# Free sodium left by saturable chlorine neutralisation

## Model and notation

A model oxide on silicon contains sodium together with chlorine sites that can neutralise it. All densities are per unit area, $q$ is the elementary charge and $k_B$ is Boltzmann's constant. The results hold under five premises.

1. The sodium lies in a plane at the Si–SiO₂ interface. Its total density $N$ is conserved and divides into a free density $n$ and a bound density $b=N-n$.
2. A free sodium ion carries the charge $+q$ and occupies one of $M$ equivalent positions per area. The free ions are dilute, $N\ll M$.
3. Chlorine provides $S$ equivalent sites per area. Each holds at most one sodium atom and is neutral both when empty and when filled. The neutralising electron comes from the silicon, which acts as a reservoir.
4. Binding one ion, electron transfer included, lowers the free energy by $\Delta$. This quantity is independent of the occupation and of the gate voltage, and the sodium atoms do not otherwise interact.
5. Free and bound sodium reach equilibrium at the temperature $T$.

The densities $N$, $S$ and $M$ are positive.

## Problem 1: The mass-action law

Minimise the free energy and show that $n(S-b)/b$ is a constant $K$ in the dilute limit.

**Solution.** In an area $A$, the bound atoms can be placed on the chlorine sites in $\binom{SA}{bA}$ ways and the free ions on their positions in $\binom{MA}{nA}$ ways. Boltzmann's entropy formula and Stirling's formula for large $A$ give the free energy per area:

$$
g=-b\Delta+k_BT\left[n\ln\frac{n}{M}+(M-n)\ln\left(1-\frac{n}{M}\right)+b\ln\frac{b}{S}+(S-b)\ln\left(1-\frac{b}{S}\right)\right].
$$

Its partial derivatives are the chemical potentials of free and bound sodium:

$$
\mu_f=\frac{\partial g}{\partial n}=k_BT\ln\frac{n}{M-n},\qquad
\mu_b=\frac{\partial g}{\partial b}=-\Delta+k_BT\ln\frac{b}{S-b}.
$$

At fixed $N$, $dg/dn=\mu_f-\mu_b$. This difference increases with $n$, so its zero is the minimum of $g$. Setting $\mu_f=\mu_b$ gives

$$
\frac{n(S-b)}{b}=(M-n)\,e^{-\Delta/k_BT}.
$$

Replacing $M-n$ by $M$ changes the right side by the fraction $n/M$, which is less than $N/M$. In the dilute limit, therefore,

$$
\frac{n(S-b)}{b}=K,\qquad K=M\,e^{-\Delta/k_BT}. \tag{1}
$$

The constant $K$ is a density per area. It is a dissociation constant: stronger binding makes it smaller.

## Problem 2: The free density

Solve for $n$ in terms of $N$, $S$ and $K$. Show that the solution neither binds more sodium than is present nor fills more sites than exist.

**Solution.** Inserting $b=N-n$ into (1) gives $n(S-N+n)=K(N-n)$. This is the quadratic equation

$$
P(n)\equiv n^2+(S-N+K)\,n-KN=0. \tag{2}
$$

The product of its roots is $-KN$, so one root is positive and the other negative. A density cannot be negative, which selects

$$
\boxed{\,n=\frac12\left[N-S-K+\sqrt{(N-S-K)^2+4KN}\right]} \tag{3}
$$

The polynomial $P$ is negative between its roots and positive outside them. Direct substitution gives

$$
P(0)=-KN,\qquad P(N-S)=-KS,\qquad P(N)=SN.
$$

Thus $0$ and $N-S$ lie between the roots, while $N$ lies above the positive root:

$$
\max(0,\,N-S)<n<N. \tag{4}
$$

With $b=N-n$ this reads $0<b<\min(N,S)$, as required.

## Problem 3: Saturation

Find the share of a small addition of sodium that stays free. Then examine small $N$, large $N$, strong binding and the point $N=S$.

**Solution.** Solving (1) for $b$ gives the Langmuir isotherm, and adding $n$ gives the total:

$$
b=\frac{Sn}{n+K},\qquad N=n+\frac{Sn}{n+K}. \tag{5}
$$

Half the sites are filled when $n=K$. Differentiating the second relation and inverting gives the share that stays free:

$$
\frac{dn}{dN}=\left[1+\frac{SK}{(n+K)^2}\right]^{-1}. \tag{6}
$$

This share is positive and grows with $n$, so each addition is neutralised less completely than the one before.

**Small $N$.** As $N\to0$, (4) forces $n\to0$, and (6) gives $n/N\to K/(S+K)$.

**Large $N$.** As $N\to\infty$, (4) forces $n\to\infty$. Then $b\to S$ and $dn/dN\to1$: the sites are saturated and further sodium stays free.

**Strong binding.** As $K\to0$, (3) becomes

$$
n\to\tfrac12\left[N-S+|N-S|\right]=\max(0,\,N-S).
$$

The lower bound in (4) is thus the strong-binding limit, a broken line with a knee at $N=S$.

**At the knee.** For $N=S$, (3) gives

$$
n=\tfrac12\left[\sqrt{K^2+4KS}-K\right],
$$

whose ratio to $\sqrt{KS}$ tends to 1 as $K/S\to0$. In that limit, halving the free density at the knee takes a fourfold reduction of $K$.

## Problem 4: A linear estimate below saturation

For $N<S$, find an estimate of $n$ without a square root and bound its error.

**Solution.** Define $D=S-N+K$, which is positive here. Equation (2) reads $n(n+D)=KN$. Dropping $n$ beside $D$ gives

$$
n_1=\frac{KN}{S-N+K}. \tag{7}
$$

Dividing $n(n+D)=KN$ by $D$ shows that $n_1=n(1+n/D)$. The estimate therefore lies above $n$, and its relative error obeys

$$
0<\frac{n_1-n}{n}=\frac{n}{D}<\frac{n_1}{D}=\frac{KN}{D^2}. \tag{8}
$$

## Problem 5: The flat-band shift

The oxide has thickness $t_{ox}$ and uniform permittivity $\varepsilon_{ox}=\varepsilon_r\varepsilon_0$. Find the shift of the flat-band voltage relative to the same capacitor without sodium. Take the gate voltage relative to the silicon, keep all other charges unchanged, and let $n$ stay frozen at its equilibrium value during the measurement.

**Solution.** Let $x$ run from the gate at $x=0$ to the interface at $x=t_{ox}$. Bound sodium is neutral, so the sodium contributes a sheet charge $qn$ at the interface. At flat band the field in the silicon vanishes. By Gauss's law the sheet then adds the field $E_x=-qn/\varepsilon_{ox}$ throughout the oxide. The added gate voltage is

$$
\Delta V_{FB}=\int_0^{t_{ox}}E_x\,dx=-\frac{q\,n\,t_{ox}}{\varepsilon_{ox}}. \tag{9}
$$

Without chlorine sites, $n=N$. Neutralisation therefore multiplies the shift by the free fraction $n/N$.

## Problem 6: The process window

A specification requires $|\Delta V_{FB}|\le V_*$. Find the limit it sets on each of $S$, $N$ and $K$ when the other two are fixed.

**Solution.** By (9), the allowed free density is

$$
n_*=\frac{\varepsilon_{ox}V_*}{q\,t_{ox}}.
$$

If $N\le n_*$, (4) shows that the specification is met. Take $N>n_*$. Since $P$ has a single positive root, $n\le n_*$ is equivalent to $P(n_*)\ge0$. Regrouping (2) turns this into

$$
S\,n_*\ge(N-n_*)(n_*+K).
$$

The inequality is linear in each of the three quantities, and solving for them in turn gives

$$
S\ge S_{\min}=(N-n_*)\left(1+\frac{K}{n_*}\right), \tag{10}
$$

$$
N\le N_{\max}=n_*+\frac{S\,n_*}{n_*+K}, \tag{11}
$$

$$
K\le K_{\max}=\frac{n_*(S-N+n_*)}{N-n_*}. \tag{12}
$$

In (10), $N-n_*$ sites hold the sodium that must be bound, and a further $(N-n_*)K/n_*$ remain empty to satisfy the mass-action law. If $S\le N-n_*$, no positive $K$ satisfies (12). Otherwise (1) converts (12) into a minimum binding free energy:

$$
\Delta\ge\Delta_{\min}=k_BT\ln\frac{M}{K_{\max}}. \tag{13}
$$

## Problem 7: An oxide grown with HCl

An oxide grown with 5 percent HCl contains $N$ = 10¹¹ cm⁻² of sodium and $S$ = 10¹² cm⁻² of neutralising chlorine sites. It is 100 nm thick, and its sodium is equilibrated at 500 K. Assume the model parameters $M$ = 10¹⁵ cm⁻², $\Delta$ = 0.5 eV and $\varepsilon_r$ = 3.9. The answers are those of the model oxide with these parameters.

(a) Find the free density and the flat-band shift.

(b) Find the process window for $V_*$ = 10 mV.

(c) Follow the free density as the sodium load rises through the knee.

**Solution.**

**(a)** The ratio $N/M$ is 1.0 × 10⁻⁴, which bounds the relative change made by the dilute limit in (1). With $k_BT$ = 43.1 meV, that equation gives $K$ = 9.12 × 10⁹ cm⁻². Then $D=S-N+K$ = 9.091 × 10¹¹ cm⁻², and (3) yields

**$n$ = 1.003 × 10⁹ cm⁻².**

The free fraction is 1.00 percent, and the bound sodium fills 9.90 percent of the chlorine sites. The linear estimate (7) gives 1.004 × 10⁹ cm⁻², and the bound (8) on its relative error is 0.11 percent.

By (9), the flat-band shift is −4.65 mV. The same sodium without chlorine sites would give −464 mV.

**(b)** The allowed free density is $n_*$ = 2.16 × 10⁹ cm⁻². This exceeds $n$, so the oxide meets the specification. Equations (10) to (13) give the limits, each with the other inputs held fixed:

| Quantity | Value in the model oxide | Limit |
|---|---|---|
| $S$ (cm⁻²) | 10¹² | at least 5.12 × 10¹¹ |
| $N$ (cm⁻²) | 10¹¹ | at most 1.93 × 10¹¹ |
| $K$ (cm⁻²) | 9.12 × 10⁹ | at most 1.99 × 10¹⁰ |
| $\Delta$ (eV) | 0.5 | at least 0.466 |

The margin in the assumed binding free energy is 34 meV. Because $N_{\max}<S$, rising contamination breaks the specification before the knee is reached. At $N=N_{\max}$, (5) shows that 19.1 percent of the sites are filled.

**(c)** Equations (3) and (9) give the following values at fixed $S$ and $K$:

| $N$ (cm⁻²) | $n$ (cm⁻²) | $n/N$ (percent) | $\Delta V_{FB}$ (V) |
|---|---|---|---|
| 10¹¹ | 1.00 × 10⁹ | 1.00 | −0.00465 |
| 5 × 10¹¹ | 8.81 × 10⁹ | 1.76 | −0.0409 |
| 10¹² | 9.11 × 10¹⁰ | 9.11 | −0.423 |
| 2 × 10¹² | 1.01 × 10¹² | 50.4 | −4.68 |

From the first row to the last, the total sodium rises by a factor of 20 and the free sodium by a factor of 1010. In the last row 99.1 percent of the sites are filled, and the free density exceeds the lower bound $N-S$ by 0.90 percent. At the stated load in the first row, the chlorine sites neutralise 99.0 percent of the sodium and leave 1.00 × 10⁹ cm⁻² free.

The free density $n$ from (3) is plotted against the total density $N$ on logarithmic axes, at fixed $S$ = 10¹² cm⁻² and $K$ = 9.12 × 10⁹ cm⁻². It follows the small-$N$ limit $NK/(S+K)$ while most sites are empty, rises steeply through the knee at $N=S$, and approaches the line $n=N$ of an oxide without chlorine sites. The curve crosses the allowed density $n_*$ at $N_{\max}$ = 1.93 × 10¹¹ cm⁻², well before the knee.

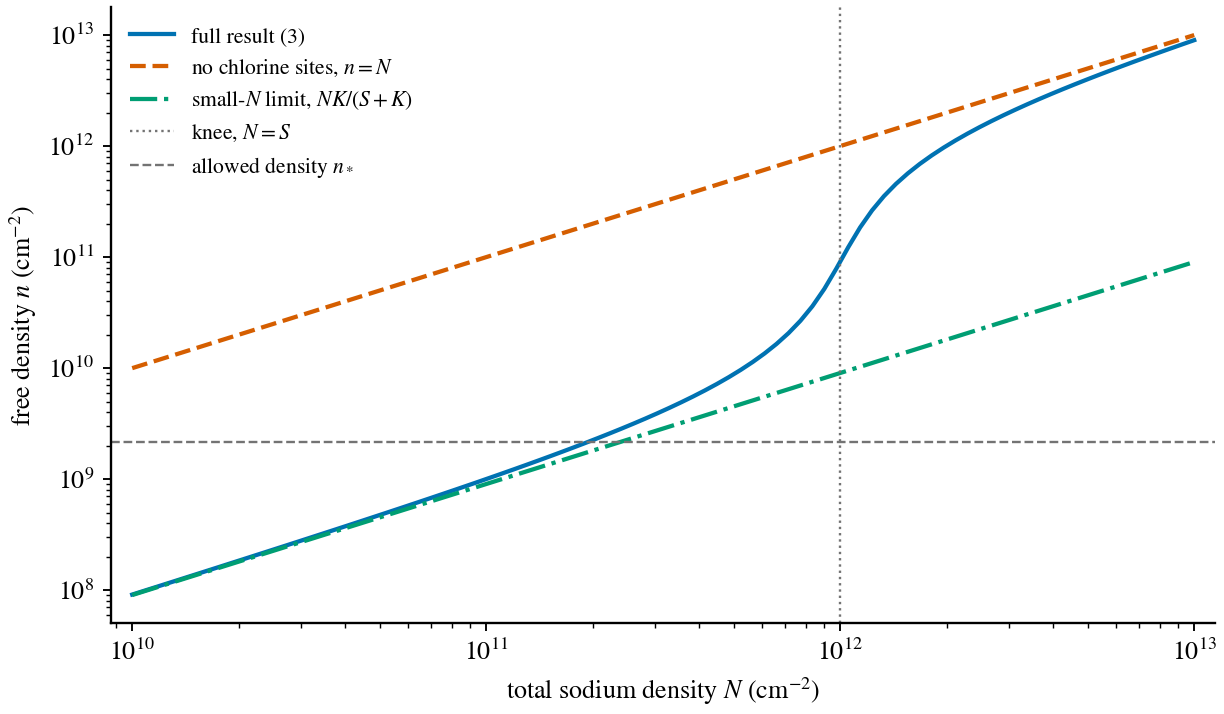

